Sidewall-to-floor ion flux ratio behind a collisionless sheath

A vertical mask wall receives ions because they carry a small transverse thermal velocity into the sheath. For singly charged ions with transverse temperature T_i that fall through a sheath voltage V, the flux on an unshadowed vertical wall, divided by the flux on open floor, is

R = Γ_wall / Γ = √( kT_i / (4π eV) ).   (1)

Here k is the Boltzmann constant and e the elementary charge. The energy gained in the sheath is written U = eV below, so that the product eV is not confused with the unit electronvolt. Two derivations follow. The first computes the flux at a point of the wall from the local ion density. The second finds the ions missing from the floor and assigns them to the wall by conservation.

1. Geometry and conventions

The wall is a long, straight, vertical face of a carbon hard mask. Its top edge lies at depth z = 0 and its foot at z = H, where a flat floor begins. The distance from the wall is x; the solid mask occupies x < 0 and the open side is x > 0. The wafer outside the mask is flat and open.

Each ion has a downward velocity v_z and a velocity c toward the wall. A positive c reduces x; a negative c increases it. Motion parallel to the edge changes neither x nor z and drops out.

Flux means the number of first impacts per unit surface area and time. Γ is the flux on open floor far from the wall. Reflected ions are not counted again.

The plasma is steady and laterally uniform. The sheath field points along z, there are no collisions, and the whole voltage V has been dropped when the ion reaches z = 0. Below that plane no field acts, so the paths are straight.

A field along z exerts no force along x. The distribution of c at the mask top is therefore the one that entered the sheath, a Maxwellian for ions of mass m:

f(c) = √( m / (2πkT_i) ) exp( −mc² / (2kT_i) ).   (2)

The function f is normalised to 1 over all c, positive and negative.

2. Route A: local density and one-sided flux

Step A1: the normal speed. Let w be the kinetic energy of the normal motion with which an ion enters the sheath. Energy conservation gives, at the mask top,

v_z = √( 2(U + w) / m ).   (3)

Different ions may have different w. Let q(w) dw be the fraction of the floor flux carried by ions with entry energy between w and w + dw. The transverse velocity c is taken to be independent of w.

Step A2: the density. Flux equals density times normal speed. The ions in the interval dw therefore have the density

dn = Γ q(w) dw / v_z.   (4)

This is the density over open floor, with both signs of c included.

Step A3: the ions that can reach the wall. Take a point on the wall at depth z and trace an arriving ion backward. It has c > 0, so the backward path leads away from the wall and crosses the mask top at x = zc/v_z > 0. That crossing point is open. Every ion with c > 0 in the open distribution is thus present at the wall point, and the wall blocks none of them.

Step A4: the one-sided flux. The number of ions striking the wall per unit area and time is the density times c, summed over positive c. The required integral is

∫₀^∞ c f(c) dc = √( m / (2πkT_i) ) · kT_i/m = √( kT_i / (2πm) ).   (5)

Multiplying (5) by (4) and summing over w gives

Γ_wall = Γ √( kT_i / (2πm) ) ∫ q(w) √( m / (2(U + w)) ) dw.   (6)

The mass cancels. Taking U out of the square root leaves

R = √( kT_i / (4πU) ) · ⟨ (1 + w/U)^(−1/2) ⟩,   (7)

where the angle brackets denote the average over q(w).

Step A5: the high-voltage result. For a = w/U ≥ 0, the function (1 + a)^(−1/2) has the value 1 and the slope −1/2 at a = 0. Its second derivative, (3/4)(1 + a)^(−5/2), is positive, so the curve lies on or above its tangent. Hence

1 − ⟨w⟩/(2U) ≤ ⟨ (1 + w/U)^(−1/2) ⟩ ≤ 1.   (8)

When U is much larger than the mean entry energy ⟨w⟩, the average tends to 1 and (7) becomes (1). If the entering normal motion is itself a half-Maxwellian at T_i, its flux-weighted mean energy is kT_i, and the condition reads U ≫ kT_i. If the ions enter with a larger directed energy, that energy is the one to compare with U.

3. Route B: the ions missing from the floor

This route follows landing positions and uses neither an ion density nor a local flux integral at the wall.

Step B1: the slope distribution. Set the normal entry energy to zero, so that every ion has v_z = √(2U/m). Define the slope u = c/v_z, which is the horizontal travel toward the wall per unit of depth. Since c is Gaussian with variance kT_i/m, u is Gaussian with zero mean and standard deviation

s = √( kT_i / (2U) ).   (9)

Step B2: the floor flux near the wall. An ion that lands on the floor at distance x from the foot crossed the mask top at x + Hu. If this position is positive, the ion entered through the opening, and its straight path stays on the open side. If it is negative, the ion would have had to come through the mask, and it is absent.

For one value of u, the floor pattern is the uniform pattern at the mask top shifted by Hu. A shift does not change its flux. The floor flux is therefore Γ times the probability that u > −x/H:

F(x) = Γ [ 1 − ½ erfc( x / (√2 sH) ) ].   (10)

At the foot, x = 0 and F = Γ/2. Far from the wall F tends to Γ, which is why the reference in (1) is the open floor and not the floor next to the wall.

Step B3: conservation. Consider the box between the wall and a distant vertical plane x = L, and between the mask top and the floor. Per unit length of edge, ΓL ions enter through the top in unit time. They leave through the floor, through the wall or across the distant plane.

As L grows, the crossings of the distant plane in the two directions become equal, because positive and negative slopes are equally probable. The net loss across that plane tends to zero. The impact rate on the whole wall, per unit length of edge, is then the total floor deficit:

N(H) = ∫₀^∞ [Γ − F(x)] dx = (Γ/2) ∫₀^∞ erfc( x / (√2 sH) ) dx.   (11)

Step B4: the integral. Substitute y = x/(√2 sH) and integrate by parts. The boundary term y erfc(y) vanishes at both ends, and the derivative of erfc(y) is −(2/√π) exp(−y²). Thus

∫₀^∞ erfc(y) dy = (2/√π) ∫₀^∞ y exp(−y²) dy = 1/√π.   (12)

Equation (11) becomes

N(H) = (Γ/2) · √2 sH / √π = Γ sH / √(2π).   (13)

Step B5: from the whole wall to a point. The floor sends no ions back, so the part of the wall above a depth z receives N(z), whatever lies below. The local wall flux is the derivative of N:

Γ_wall = dN/dz = Γ s / √(2π) = Γ √( kT_i / (4πU) ).   (14)

This is (1). Because N is proportional to depth, the flux is the same at every height of the unshadowed wall. Equation (13) also gives a geometric reading: the wall collects as many ions as a strip of open floor of width RH.

4. What each route assumes

Both routes assume:
• a steady, laterally uniform ion supply;
• a collisionless sheath with its field along z and the same energy gain U for every ion;
• a Maxwellian transverse velocity at temperature T_i;
• straight paths below the mask top, hence no field from charged mask surfaces;
• first impacts alone, and no obstacle on the open side.

Route A further assumes that c and the entry energy w are independent. It allows a spread of w and supplies the bound (8). It needs an unobstructed backward path from the chosen wall point, but no floor of a particular shape.

Route B further assumes zero normal entry energy, hence a single normal speed. It needs a flat floor extending far from the wall, equal probabilities of positive and negative slopes, and conservation of ions between the mask top and the surfaces. In return it gives the floor flux near the mask edge, equation (10).

5. Worked case: O₂⁺ at a carbon mask edge

Take U = 200 eV and an assumed transverse thermal energy kT_i = 0.05 eV, which corresponds to T_i = 580 K. Equation (1) gives

R = 0.00446.

The ion mass has cancelled, so the same R holds for any singly charged ion with these two energies.

Let the open-floor flux be an assumed 10¹⁶ cm⁻² s⁻¹. The wall flux is then 4.46 × 10¹³ cm⁻² s⁻¹. During 60 s the floor receives a dose of 6.00 × 10¹⁷ cm⁻², and a part of the wall exposed throughout receives 2.68 × 10¹⁵ cm⁻². For a wall of height 500 nm, the equivalent floor strip RH is 2.23 nm wide.

The neglected entry energy can be checked with (8). For an assumed mean of 1.5 eV, R falls below (1) by at most a fraction 0.00375. If the entry energies are distributed exponentially with this mean, the averaging factor in (7) is 0.99629.

The wall ions arrive at grazing incidence. Weighted by wall impacts, their mean slope is s√(π/2) = 0.0140, which corresponds to an angle of 0.803 degrees from the wall plane. Their mean energy of motion perpendicular to the wall is kT_i, because the sheath adds energy along z alone.

The dose ratio becomes an etch-rate ratio once the yields are known. Suppose wall and floor are carbon of the same atomic density and each impact removes on average Y_wall or Y_floor atoms. With removal by ion impact alone, the lateral rate divided by the vertical rate is

R · Y_wall / Y_floor.   (15)

R equals this rate ratio when the two yields are equal.

6. When an opposite wall casts a shadow

Let a second wall of the same height face the first across a trench of width W. An ion striking the first wall at depth z with slope u crossed the mask top at x = zu. It could enter if zu < W. The slope is thus limited to u < W/z, and for a single normal speed the wall flux is

Γ_wall = Γ ∫₀^(W/z) u g(u) du = ΓR [ 1 − exp( −W² / (2s²z²) ) ],   (16)

where g(u) is the Gaussian of Step B1. The exponential is the fraction of the wall flux lost to the shadow. At a depth of 500 nm in a trench 50 nm wide, this fraction is 4.25 × 10⁻¹⁸.

Setting the loss equal to a chosen fraction δ gives the depth-to-width ratio up to which the loss stays at or below δ:

z/W = 1 / ( s √(2 ln(1/δ)) ).   (17)

For δ = 0.01, the model gives the following values at the same kT_i:

U (eV) | R | z/W from (17)
50 | 0.00892 | 14.7
200 | 0.00446 | 29.5
800 | 0.00223 | 58.9

Each row has four times the energy of the row above it. R is halved from row to row, and the depth-to-width ratio doubles, because R is proportional to U^(−1/2) and s has the same dependence. At a fixed floor dose and fixed T_i, a fourfold sheath energy therefore halves the lateral ion dose at the mask edge.

The curves cross: the lowest sheath energy gives the largest wall flux near the mask top, but the smallest deep in the trench. Plotted is Γ_wall/Γ from (16) against z/W for the three energies of the table, with kT_i fixed at 0.05 eV. Each curve starts on a plateau at its value of R and falls once the shadow of the opposite wall sets in, which happens at a greater depth for a higher energy.

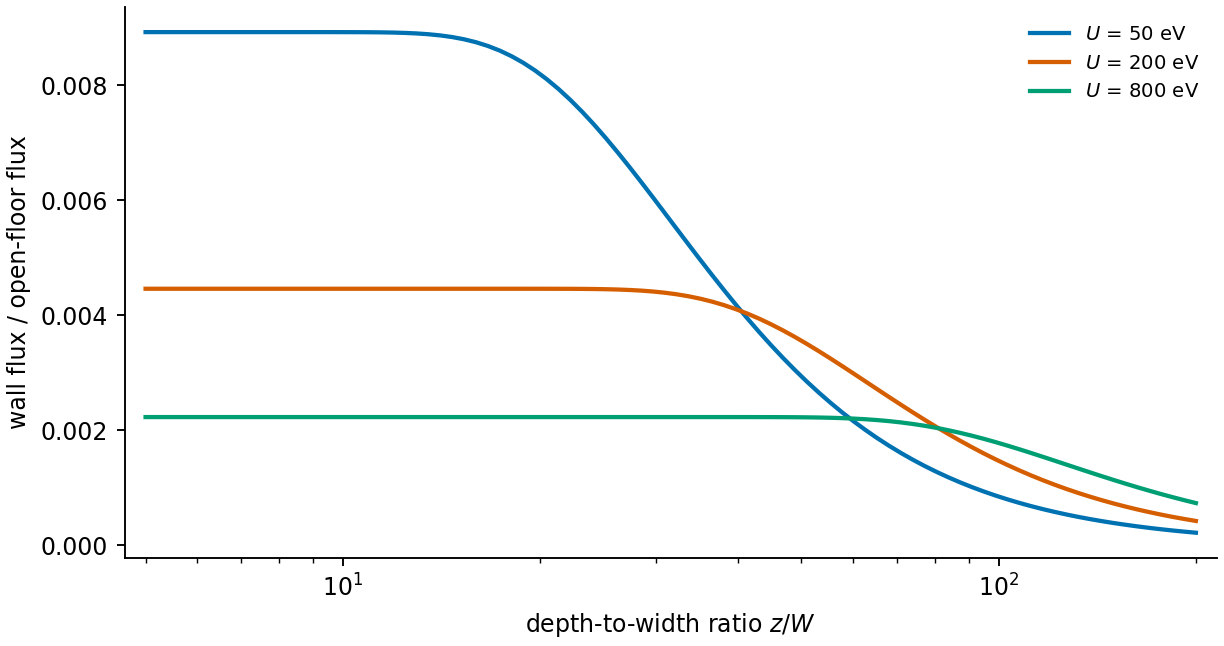

